Dear colleague,

No measurement on the island of your Cooper-pair box can reveal a phase between a state of even electron number and a state of odd electron number. I derive this rule from the ban on faster-than-light signals, and then work out what it means for the levels of a model box.

Premises

Take M localised fermion modes, with M finite, whose operators obey

  cⱼcₖ† + cₖ†cⱼ = δⱼₖ,  cⱼcₖ + cₖcⱼ = 0.  (1)

They act on a Fock space of dimension D = 2^M with vacuum |0⟩. The number operator is N = Σ cⱼ†cⱼ and the parity is P = (−1)^N. I write [X, Y] = XY − YX and ‖X‖² = Tr(X†X), which vanishes if and only if X = 0. A region is a set of modes, and may be as large as your whole apparatus. I assume four things.

(a) An observable of a region is a Hermitian polynomial in that region's mode operators; which polynomials qualify is to be found. An observable X can be measured, with the Born rule and projection onto the eigenspace found, and can be applied as a pulse exp(−iθX) with any real θ. Experiments consist of such measurements and pulses, and a Hamiltonian counts as an observable.

(b) Every observable has a copy, the same polynomial in the modes of a second region. The two regions share no mode and can be so far apart that the operations end before light crosses between them. The modes are idle between operations.

(c) A choice made in one region changes no outcome probability in another before light can get there.

(d) The vacuum can be prepared, and so can the state 1/D, in which each mode is independently filled with probability 1/2.

Step 1. Even and odd operators

Each cⱼ or cⱼ† changes N by one, so PcⱼP = −cⱼ and Pcⱼ†P = −cⱼ†, with P² = 1. Any polynomial therefore splits as X = Xₑ + Xₒ, where

  Xₑ = (X + PXP)/2,  Xₒ = (X − PXP)/2

collect the products with an even and an odd number of factors. Both parts are Hermitian if X is.

Let X belong to my region A and Y to your distant region B. Moving a product of p operators of A through a product of q operators of B takes pq exchanges, each giving −1 by (1). The products thus commute unless both are odd, in which case they anticommute. Hence

  [X, Y] = [Xₒ, Yₒ] = 2XₒYₒ.  (2)

Step 2. An odd observable would send a signal

Let a be one of my modes and b one of yours, and suppose that X = a + a† and Y = b + b† were observables. By (1), X² = Y² = 1 and XY = −YX. My pulse is then

  U = exp(−iθX) = cos θ − iX sin θ,

which at θ = π/2 is the unitary a + a† up to a phase.

You measure Y on the vacuum and keep the runs with result +1. This leaves |ψ⟩ = (1 + b†)|0⟩/√2. In any state with Y|ψ⟩ = |ψ⟩ we have ⟨XY⟩ = ⟨X⟩ = ⟨YX⟩, and since XY = −YX all three vanish. The same anticommutation gives YU = U†Y, so

  U†YU = (cos 2θ + iX sin 2θ)Y.

After my pulse your expectation value is therefore

  ⟨b + b†⟩ = cos 2θ.  (3)

If I do nothing, your second measurement gives +1 with certainty. If I choose θ = π/2, it gives −1 with certainty. You would read my choice before light could bring it, against (c).

Step 3. Every observable is even

Now let X and Y be any observables of A and B. Start from the state 1/D, which commutes with P and so presupposes no coherence between even and odd states. You measure Y and find the eigenvalue with projector Q, leaving the state Q/Tr Q. I apply U = exp(−iθX), and you measure again. The probability that your result repeats is

  w = Tr(QUQU†)/Tr Q.

Expanding the norm with Q² = Q, U†U = 1 and the cyclic property of the trace gives ‖[U, Q]‖² = 2 Tr Q − 2 Tr(QUQU†). Thus

  w = 1 − ‖[U, Q]‖²/(2 Tr Q).  (4)

At θ = 0 we have w = 1, and by (c) w cannot depend on θ. So [U, Q] = 0 for every θ and every Q. Differentiating at θ = 0 gives [X, Q] = 0, and summing over the projectors, each weighted by its eigenvalue, gives [X, Y] = 0. By (2), XₒYₒ = 0.

To see that one factor must vanish, write ‖XₒYₒ‖² = Tr(Xₒ²Yₒ²). Both squares are even. In the occupation basis, with the modes of A ordered first, an even operator of one region acts on that region's occupation numbers alone, because the signs from passing the other region's operators cancel in pairs. The trace therefore factorises:

  ‖XₒYₒ‖² = ‖Xₒ‖² ‖Yₒ‖²/D.  (5)

By (b) we may take Y to be the copy of X. Relabelling modes preserves the norm, so ‖Yₒ‖ = ‖Xₒ‖, and (5) becomes ‖Xₒ‖⁴ = 0. Hence Xₒ = 0, that is,

  [X, P] = 0 for every observable X.  (6)

Step 4. The rule for states

A run of an experiment with given outcomes is described by a product K of pulses and projectors. Each factor is a function of an observable, so K commutes with P by (6). The probability of the run in the state ρ is Tr(KρK†), and this is unchanged when ρ is replaced by PρP. With the projectors Π₊ = (1 + P)/2 and Π₋ = (1 − P)/2, the state

  ρ′ = (ρ + PρP)/2 = Π₊ρΠ₊ + Π₋ρΠ₋  (7)

therefore gives the same predictions as ρ. In particular, α|even⟩ + β|odd⟩ is indistinguishable from the mixture with weights |α|² and |β|². Identifying states that no experiment distinguishes, we may represent each physical state by its ρ′, so that

  [ρ, P] = 0.  (8)

If ρ obeys (8), so does KρK†, and no experiment creates the missing coherence. Equations (6) and (8) are the parity superselection rule.

The rule passes to a part of the system. For any odd operator O, (8) gives Tr(ρO) = Tr(ρPOP) = −Tr(ρO) = 0. The matrix elements of a region's reduced state between its even and odd states are expectation values of odd operators, so they vanish even when the region is entangled with its surroundings. For a single mode, a = |0⟩⟨1| and ⟨1|ρ|0⟩ = ⟨a⟩ = 0, which leaves the diagonal states

  ρ = (1 − n)|0⟩⟨0| + n|1⟩⟨1|,  0 ≤ n ≤ 1.

A term a†b + b†a that moves one electron between island and lead is even, so the rule allows it. It can change the island's parity, but leaves the island in a mixture of even and odd states. A pair term is also even, so the rule allows coherence between N and N + 2.

Step 5. The same rule as a rotation

Add the premise that the modes can be chosen with angular momenta ħmⱼ about the z axis, each mⱼ being half an odd integer, as for spin-1/2 particles with integer orbital angular momentum. Then Jz = ħ Σ mⱼcⱼ†cⱼ, and in a full turn each filled mode contributes exp(−2πimⱼ) = −1:

  exp(−2πiJz/ħ) = (−1)^N = P.  (9)

A 2π rotation leaves the even sector alone and multiplies the odd sector by −1. With this added premise, (6) and (8) are equivalent to saying that a 2π rotation changes no observable and no physical state.

Step 6. A model of your aluminium box

Keep two island modes, ↑ and ↓, let N and P now refer to them, and let the lead enter through a fixed pair amplitude. The model Hamiltonian is

  H = E_C(N − n_g)² + Δ(1 − P)/2 − (E_J/2)(c↑†c↓† + c↓c↑).

Here n_g is the gate charge in units of the electron charge. I assume a charging energy E_C = 0.3 meV, a cost Δ = 0.2 meV for an unpaired electron, and a Josephson energy E_J = 0.05 meV. The numbers below belong to this model and are not measured properties of aluminium.

Put x = 1 − n_g. The even states |0⟩ and |2⟩ = c↑†c↓†|0⟩ have diagonal energies E_C(1 − x)² and E_C(1 + x)² and are coupled by −E_J/2. The two odd states are degenerate and uncoupled. The levels are

  E± = E_C(1 + x²) ± √(4E_C²x² + E_J²/4),
  Eₒ = E_C x² + Δ.  (10)

At n_g = 1 the even levels avoid each other, with a splitting E_J/h = 12.1 GHz. An island started there in |0⟩ is found in |2⟩ with probability sin²(E_J t/2ħ). The transfer is complete at t = πħ/E_J = 41.4 ps, and the probability of N = 1 stays zero throughout.

The lower even level meets the odd level when the square root in (10) equals E_C − Δ. Our parameters satisfy the condition E_C − Δ > E_J/2 for this, and the solutions are

  x = ±√((E_C − Δ)² − E_J²/4)/(2E_C),

or n_g = 0.839 and n_g = 1.161. Between these gate charges the ground level is odd.

The odd level cuts straight through the lower even level at both marked gate charges, whereas the two even levels bend away from each other and remain E_J apart at n_g = 1. The curves are the levels (10) plotted against n_g, with E_C = 0.3 meV, Δ = 0.2 meV and E_J = 0.05 meV held fixed.

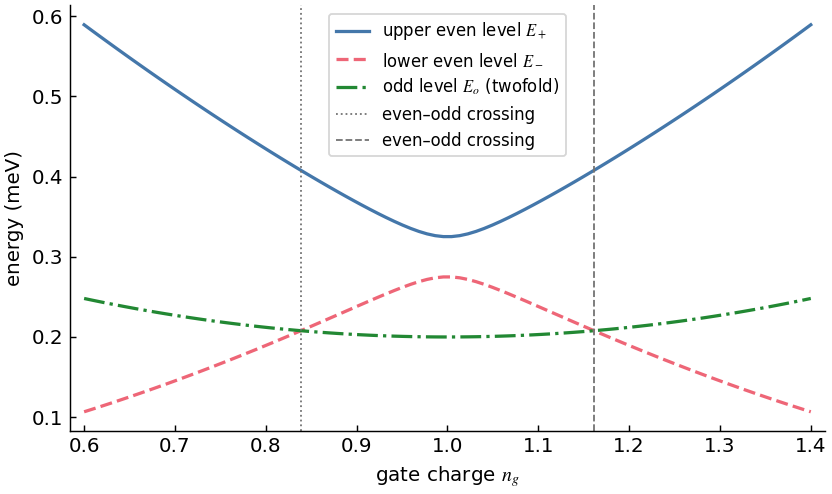

Suppose we tried to open one of these crossings with a term λX, where X = c↑ + c↑† and I assume λ = 0.005 meV. Let |g⟩ be the lower even state. Then X|g⟩ is a normalised odd state of the same energy, and X maps it back to |g⟩. On these two states H is a constant, so they would split by 2λ, or 2.42 GHz, and the added term would generate the pulse of step 2 with θ = λt/ħ.

Now hold a second box at the same crossing, with Y the copy of X, and prepare it in (1 + Y)|g⟩/√2, which has Y = +1 and is stationary. By (3), my pulse would reverse your ⟨Y⟩ after πħ/(2λ) = 207 ps, a time in which light travels 6.20 cm. For boxes farther apart than that, the reversal would arrive ahead of light. Equation (6) accordingly sets λ = 0, along with every other island term that couples even to odd states. The model box has an avoided crossing of 12.1 GHz between its even levels, and true crossings between even and odd levels at n_g = 0.839 and 1.161.

With best wishes